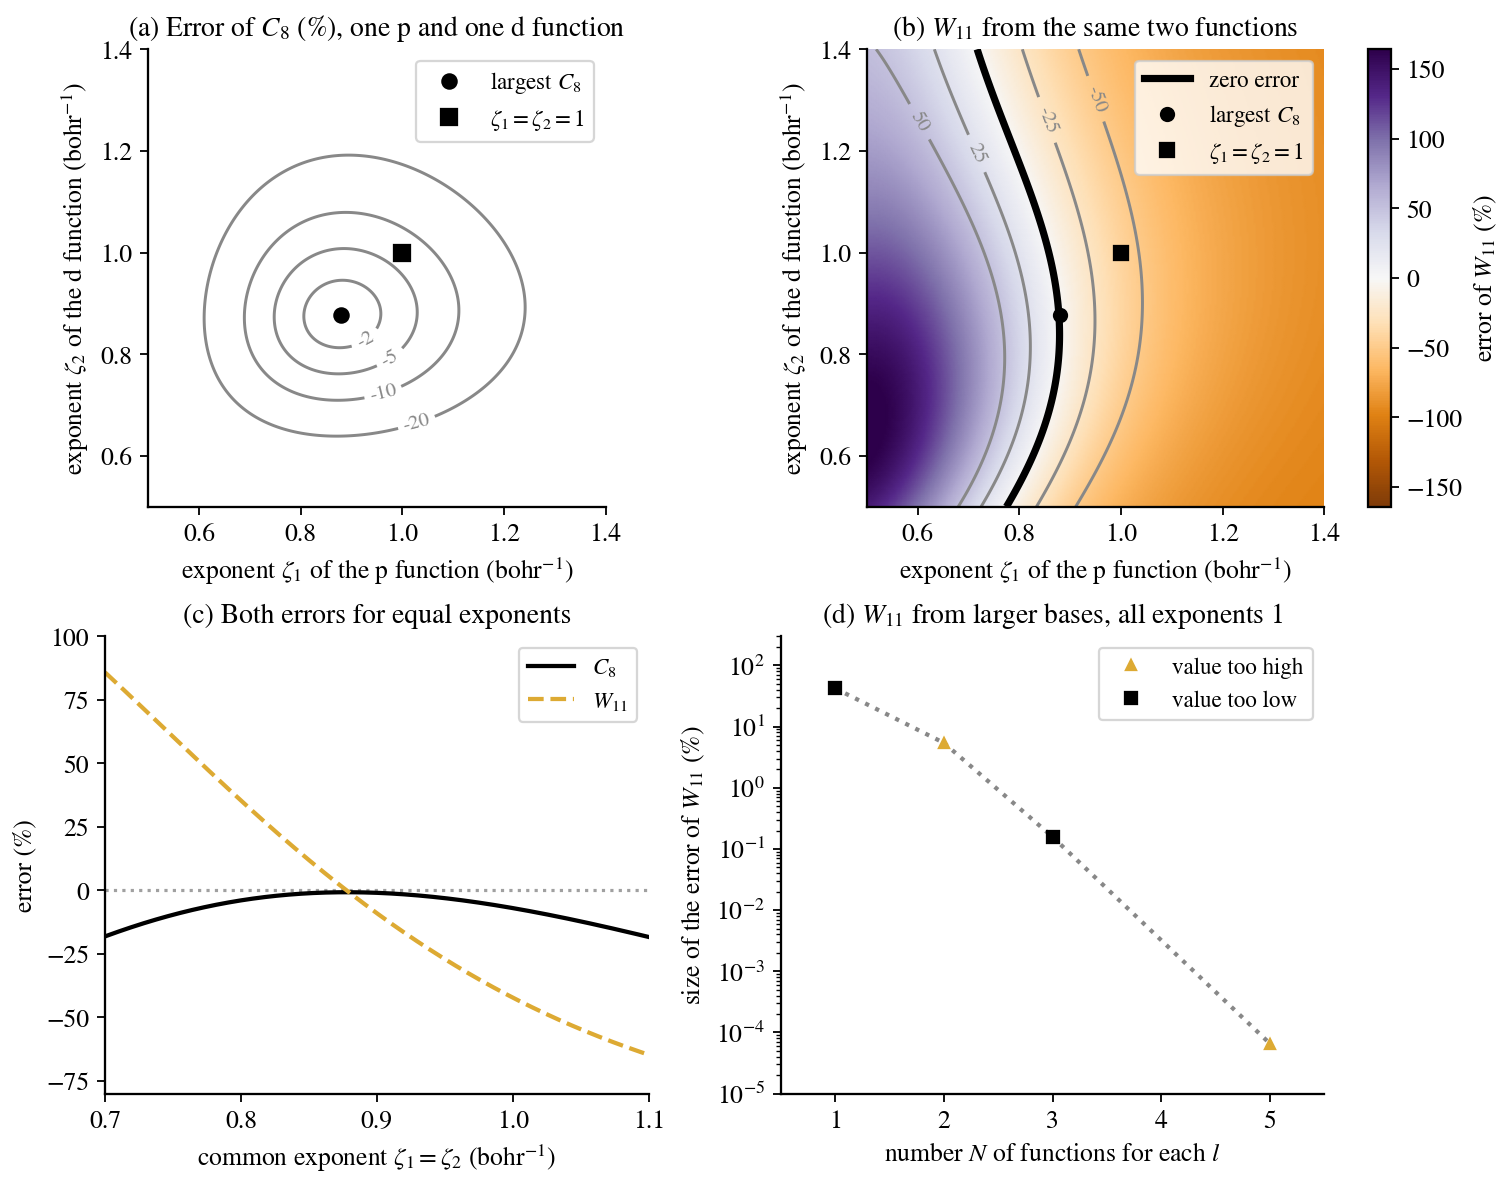

# Reading an error map: hilltop or crossing?

Two ground-state hydrogen atoms a distance $R$ apart, treated with Coulomb forces only and without exchange, have energy terms $-C_8/R^8$ and $+W_{11}/R^{11}$. Both coefficients depend on how the atoms distort each other. The calculation builds this distortion from p and d functions with radial decay $e^{-\zeta r}$. You choose two settings: the exponents $\zeta$ and the number $N$ of functions of each type. Errors are relative to the converged values of the same model.

## Setting 1: the exponents

**Start with the signs.** Every contour label in panel (a) is negative. $C_8$ comes from second-order perturbation theory, where a variational principle holds: an incomplete basis can only make $C_8$ too small. So you can tune the exponents without knowing the answer, by climbing to the largest $C_8$, the round dot.

Panel (b) has both signs. $W_{11}$ is a third-order quantity without such a bound, so its largest or smallest value tells you nothing about the best exponents.

**Then follow the zero line.** Trace the thick line in (b) to its upper end and find the same exponents in (a). Which contour have you left behind? There $W_{11}$ is exact while $C_8$ is badly wrong: errors in the distortion have cancelled in one number. Zero error in one quantity doesn't certify the basis.

**Now compare sensitivities.** Take the left and right edges of the innermost loop in (a) and carry them across to (b). Each lands just beyond a grey line; read the two labels. $C_8$ barely registers the move, because near a maximum its error grows with the square of the displacement. $W_{11}$ has no such protection.

Panel (c) puts a number on this. Between exponents 0.8 and 1.0, the dashed curve falls from about $+35\,\%$ to $-42\,\%$:

$$\frac{77\ \text{points}}{0.20\ \text{bohr}^{-1}}\approx 4\ \text{points per } 0.01\ \text{bohr}^{-1}.$$

Holding $W_{11}$ steady to one point would mean fixing the exponent to about $0.0025\ \text{bohr}^{-1}$. A calculation can locate the maximum of $C_8$ that finely, and here the dashed curve crosses zero within $0.001\ \text{bohr}^{-1}$ of it. Tuning for $C_8$ therefore serves $W_{11}$ too in this case, but the variational principle doesn't guarantee it.

## Setting 2: the number of functions

Panel (d) keeps every exponent at 1, so its first point is the square from (a) and (b), well away from the hilltop. Each major step on the vertical axis is a factor of ten. Find the first $N$ whose error is below $1\,\%$: added functions have repaired a poor exponent without any tuning.

Check the marker shapes too. The values land on both sides of the limit, so a larger $W_{11}$ isn't necessarily a better one. Judge convergence by how little the value changes as $N$ grows. For $C_8$, you can also use the direction: with the exponents fixed, adding functions can never lower it.